# Where Boltzmann statistics suffice in a disordered organic film

Electrons in an amorphous organic film sit on molecular sites whose energies scatter. The model here uses a Gaussian of width $\sigma=0.10$ eV centred at $E_0$, with $N=10^{21}$ sites per cm³, at 300 K. If we ignore that a site can fill up, the electron density has a closed form:

$$n_B=N\,e^{\sigma^2/2(kT)^2}\,e^{-(E_0-E_F)/kT}$$

with $E_F$ the Fermi level and $kT=0.026$ eV. I want to show you how far this formula can be used.

Each solid curve shows where the electrons really are, divided by that curve's own $n_B$. The dashed curve therefore encloses an area of one, and the area under a solid curve is the true density as a fraction of the formula's.

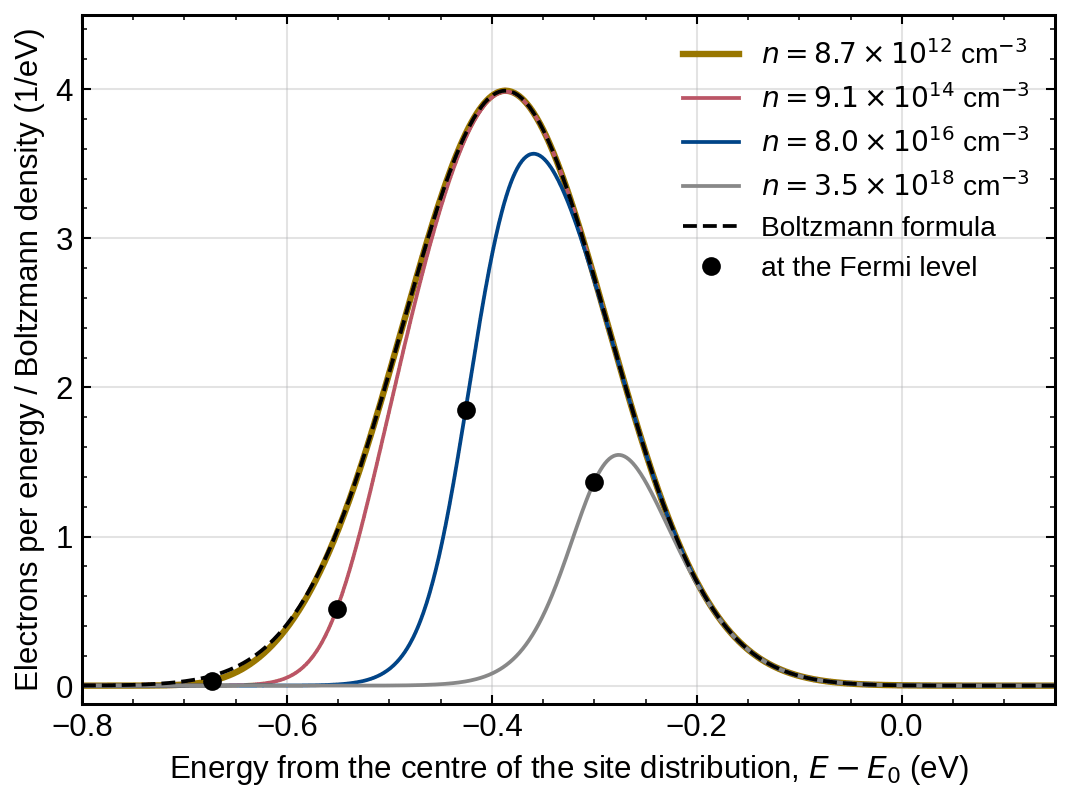

Start on the right-hand flank, where the curves run together. From about $3kT$, or 0.08 eV, above its black dot, every curve follows the dashed line to within 5%. For those energies the simple formula works at all four densities.

Now go to the dots. Each sits at half the height of the dashed curve directly above it, because a site at the Fermi level is half filled. To the left of the dot, the formula puts more than one electron on a site for every one that fits.

So what matters is how much of the dashed hump lies near or below the dot. Take the salmon curve. The missing piece is the sliver between it and the dashed line, about 0.5 high and 0.12 eV wide, so an area near 0.06. The full integral gives 7%. Notice how far this dot lies from the dashed peak: more than $6kT$. In an ordinary band, which has a sharp edge, half that distance would already be comfortable. Here the hump has a long low-energy flank, and the Fermi level has to clear that too.

Next, the grey curve. Multiply its peak height by its width at half height. You should get about 0.2, so the formula counts roughly five times too many electrons. Yet only 0.35% of all sites are filled. The film is nearly empty, but the sites that the formula wants to use are not.

Here is the range to take home, for this width and temperature:

- **Up to about $10^{15}$ cm⁻³:** the formula is good to some 7%.
- **At $3\times10^{17}$ cm⁻³:** it is a factor of two too high. The Fermi level has then reached the dashed peak, $\sigma^2/kT$ below the centre.
- **Above that:** do the Fermi integral.

These limits concern site filling alone. The electrons in this model feel each other only through the average potential, and correlations between them would need a separate check.